# Solvent reorganisation energy in the mean spherical approximation

**Student:** For cobaltocenium/cobaltocene in acetonitrile I would take a Born sphere. Why bring in the solvent's size?

**Lecturer:** Because solvent molecules of finite radius shift the effective radius of the ion, by an amount that depends on the permittivity. We treat a model couple of that kind. An ion of radius $a$ has its charge at its centre and changes it by $e$ at fixed $a$. The electrode is far away, so no image charge acts. The solvent consists of hard spheres of radius $r_s$, diameter $\sigma=2r_s$, with point dipoles. The claim, in SI units, is

$$\lambda=\frac{e^2}{8\pi\varepsilon_0}\left[\frac{1-1/\varepsilon_s}{a+r_s/L_s}-\frac{1-1/\varepsilon_{op}}{a+r_s/L_{op}}\right],\qquad L^2(1+L)^4=16\,\varepsilon .$$

Here $\varepsilon_s$ and $\varepsilon_{op}$ are the static and optical relative permittivities, and $L_s$, $L_{op}$ are the positive roots for each.

**Student:** Why a difference of two solvation energies?

**Lecturer:** Let a charge $q$ have solvation free energy $-\kappa_s q^2$ with the full response and $-\kappa_{op}q^2$ with the fast response alone. If the slow polarisation is equilibrated to $q_0$ while the charge is $q$, linear response gives

$$F(q|q_0)=-\kappa_{op}q^2-2(\kappa_s-\kappa_{op})qq_0+(\kappa_s-\kappa_{op})q_0^2 .$$

Relaxation after a sudden change $q_0\to q_1$ releases $F(q_1|q_0)-F(q_1|q_1)=(\kappa_s-\kappa_{op})(q_1-q_0)^2$. With $|q_1-q_0|=e$ this is $\lambda=(\kappa_s-\kappa_{op})e^2$. What remains is $\kappa$ as a function of $\varepsilon$.

## The common starting point

**Student:** And what does the mean spherical approximation (MSA) say about $\kappa$?

**Lecturer:** Two things. No solvent centre lies within $d=a+r_s$ of the ion, so the radial polarisation $P$ vanishes for $r<d$. Beyond contact, the ion–solvent direct correlation function equals minus the pair energy over $k_BT$.

Write $P=d\psi/dr$ with $\psi(\infty)=0$. Then $\psi$ is a constant $\psi_0$ for $r<d$. The polarisation produces the potential $-\varepsilon_0^{-1}\int_d^\infty P\,dr=\psi_0/\varepsilon_0$ at the ion, and linear charging gives

$$G=\frac{q\psi_0}{2\varepsilon_0}=-\kappa q^2 .$$

For the solvent we use Wertheim's MSA solution. In a longitudinal field its direct correlation function acts as the Percus–Yevick (PY) function $c$ of hard spheres with packing fraction $\eta=2\xi$ and density $n=6\eta/(\pi\sigma^3)$. With $\rho$ the solvent density, $\mu$ its dipole moment and $3y=\rho\mu^2/(3\varepsilon_0k_BT)$,

$$3y=W(2\xi)-W(-\xi),\quad \varepsilon=\frac{W(2\xi)}{W(-\xi)},\quad W(x)=\frac{(1+2x)^2}{(1-x)^4},\quad 0\le\xi<\tfrac12 .$$

Set $A=\sqrt{W(2\xi)}=(1+2\eta)/(1-\eta)^2$. Then $3y/A^2=1-1/\varepsilon$. Setting $L=(1+4\xi)/(1-2\xi)$ gives $1+L=2(1+\xi)/(1-2\xi)$, and therefore $L^2(1+L)^4=16\varepsilon$.

The Ornstein–Zernike equation outside contact is $\psi-n\,c*\psi=-3yq/(4\pi r)$, where $*$ is the three-dimensional convolution. Let $f=r\psi$, continued as an odd function to negative $r$. The angular integration leaves

$$f(r)-\int C(r-r')f(r')\,dr'=S\quad(r>d),\qquad f=\psi_0r\quad(|r|<d),$$

with $S=-3yq/(4\pi)$ and $C(x)=2\pi n\int_{|x|}^{\sigma}t\,c(t)\,dt$, which vanishes for $|x|>\sigma$. The PY function inside the core is

$$c(t)=-A^2+6\eta g_c^2\,\frac t\sigma-\frac{\eta A^2}{2}\,\frac{t^3}{\sigma^3},\qquad g_c=\frac{1+\eta/2}{(1-\eta)^2},$$

where $g_c$ is the PY contact value of the pair distribution function.

## First derivation: factorisation

**Student:** The equation holds on a half line and the value inside is unknown. How do you get $\psi_0$?

**Lecturer:** By Baxter's factorisation. The Fourier transform of $C$ obeys $1-\hat C(k)=\hat Q(k)\hat Q(-k)$ with $\hat Q(k)=1-\int_0^\sigma e^{ikx}Q(x)\,dx$ and

$$Q(x)=\frac{12\eta}{\sigma^3}\left[\frac A2(x^2-\sigma^2)+B(x-\sigma)\right],\qquad B=-\frac{3\eta\sigma}{2(1-\eta)^2}.$$

Define $m(r)=f(r)-\int_0^\sigma Q(x)f(r-x)\,dx$. The equation becomes

$$m(r)-\int_0^\sigma Q(x)\,m(r+x)\,dx=S\qquad(r>d).$$

It looks forward, so it contains $m$ at points beyond $d$ alone. Baxter's $\hat Q$ has no zero in the closed upper half plane, so no bounded homogeneous solution exists. The solution is the constant $m=S/\hat Q(0)$. Integration gives $\hat Q(0)=A$ and $\int_0^\sigma xQ\,dx=B$.

**Student:** You still don't know $f$ outside.

**Lecturer:** I need it at one point. Finite $P$ makes $f$ continuous at $d$. Let $r\to d$ from outside: the integral in $m$ covers $d-\sigma<r'<d$. Since $d>r_s$, this range lies within $|r'|<d$, where $f=\psi_0r'$. Hence

$$\psi_0\left[d-\int_0^\sigma Q(x)(d-x)\,dx\right]=\psi_0(Ad+B)=\frac SA .$$

Now $B/A=-3\eta r_s/(1+2\eta)=-6\xi r_s/(1+4\xi)=r_s(1/L-1)$. With $d=a+r_s$ and $S/A^2=-q(1-1/\varepsilon)/(4\pi)$,

$$\psi_0=-\frac{q}{4\pi}\,\frac{1-1/\varepsilon}{a+r_s/L},\qquad \kappa=\frac{1}{8\pi\varepsilon_0}\,\frac{1-1/\varepsilon}{a+r_s/L}.$$

Inserting $\kappa_s$ and $\kappa_{op}$ into $\lambda=(\kappa_s-\kappa_{op})e^2$ gives the claim.

## Second derivation: locality and two known ions

**Student:** That rests on a factor function you pulled out of a hat. Can you do without $Q$?

**Lecturer:** Yes. The kernel has range $\sigma$, so the solution outside sees the inside data for $d-\sigma<r<d$ alone. There $\psi_0r=\psi_0[d+(r-d)]$. By linearity and translation,

$$f(d^+)=v_++\psi_0(\alpha d+\beta),$$

where $\alpha$ and $\beta$ depend on $\eta$ and $\sigma$ but not on $d$. The term $v_+$ is the edge value of the solution $v$ with source $S$ and zero data inside. Continuity, $f(d^+)=\psi_0d$, then gives

$$\psi_0(\gamma d+\delta)=v_+,\qquad \gamma=1-\alpha,\quad\delta=-\beta .$$

**Student:** Three unknowns, then.

**Lecturer:** Three conditions.

**1. Edge value.** The solution $v$ minimises $E=\frac12\int v(v-C*v)\,dx-S\int v\,dx$ among functions that vanish to the left of the edge. Here $*$ is the one-dimensional convolution. Move the edge right by a small $\epsilon$. Removing $v$ from the strip costs $\frac12v_+^2\epsilon$; first-order terms vanish at the minimum, and the kernel and the relaxation contribute at order $\epsilon^2$. The same shift removes a length $\epsilon$ of bulk, where $v=S/A^2$ and the energy per length is $-(S/A)^2/2$. So $v_+^2=S^2/A^2$. At $\eta\to0$ one has $v_+=S$ and $A=1$, and $v_+$ does not pass through zero as $\eta$ grows, so $v_+=S/A$.

**2. Very large ion.** For $d\to\infty$ macroscopic electrostatics gives Born's energy $G\to-q^2(1-1/\varepsilon)/(8\pi\varepsilon_0d)$, hence $\psi_0\to S/(dA^2)$. This requires $\gamma=A$.

**3. An ion as large as a solvent sphere.** For $d=\sigma$ the PY total correlation function $h$ solves the same problem without a source: $rh=-r$ inside, and $rh-C*(rh)=0$ outside. Thus $\sigma h(\sigma^+)=-(\alpha\sigma+\beta)$. Since $h(\sigma^+)=g_c-1$, we get $\gamma\sigma+\delta=\sigma g_c$.

Together,

$$\psi_0=\frac{S/A^2}{d+\sigma(g_c/A-1)},\qquad \sigma\left(\frac{g_c}{A}-1\right)=-\frac{3\eta r_s}{1+2\eta}=r_s\left(\frac{1}{L}-1\right).$$

The denominator is $a+r_s/L$. Thus $G=q\psi_0/(2\varepsilon_0)$ gives the same $\kappa$, and the difference $(\kappa_s-\kappa_{op})e^2$ is again the claimed $\lambda$.

## Limit and numbers

**Student:** Do I get my Born sphere back?

**Lecturer:** For $r_s/a\to0$ both denominators become $a$, and

$$\lambda\to\frac{e^2}{8\pi\varepsilon_0a}\left(\frac1{\varepsilon_{op}}-\frac1{\varepsilon_s}\right),$$

the Born–Marcus result for one ion.

Take assumed parameters for the model couple and solvent: $a=$ 0.4 nm, $r_s=$ 0.2 nm, $\varepsilon_s=$ 36 and $\varepsilon_{op}=$ 1.8.

| Quantity | Static | Optical |
|---|---|---|
| $L$ | 2.26 | 1.16 |
| $a+r_s/L$ in nm | 0.489 | 0.573 |
| $\kappa e^2$ in eV | 1.43 | 0.558 |

The difference is $\lambda=$ 0.875 eV. The Born–Marcus formula with the same $a$ gives 0.950 eV, so the solvent's size lowers $\lambda$ for these parameters.

The plot below shows $\lambda$ against the solvent radius $r_s$, with $a=$ 0.4 nm, $\varepsilon_s=$ 36 and $\varepsilon_{op}=$ 1.8 held fixed. The MSA curve starts at the Born–Marcus value for $r_s=0$ and falls further below it as the solvent spheres grow.

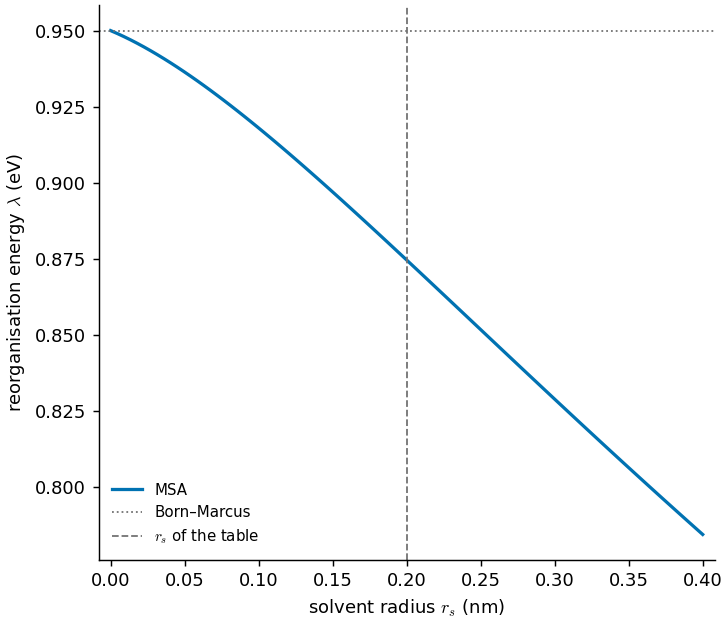

## What each route assumes

**Student:** If both use the MSA, what have I gained from the second?

**Lecturer:** A check on the solution of the MSA equation, not on the MSA itself. Sort the premises:

- **Both routes** assume linear response, a spherical ion with $a>0$ and a central charge, infinite dilution, the MSA closure and Wertheim's solvent solution.
- **The first route** adds Baxter's factorisation and the absence of zeros of $\hat Q$ in the closed upper half plane. It does not use Born's energy or the PY contact value.
- **The second route** adds the finite range of $C$, a stable quadratic form for $E$, Born's energy at large $d$ and the PY contact value. It does not use $Q$.
- **The step to $\lambda$** assumes equal radii in both oxidation states and a separation into slow and fast polarisation.

**Student:** But rigid dipoles have no fast polarisation.

**Lecturer:** Then $\varepsilon_{op}=1$ and the second term vanishes. For $\varepsilon_{op}>1$ the formula assumes in addition that the fast response is that of a dipolar hard-sphere fluid with permittivity $\varepsilon_{op}$ and the same $r_s$.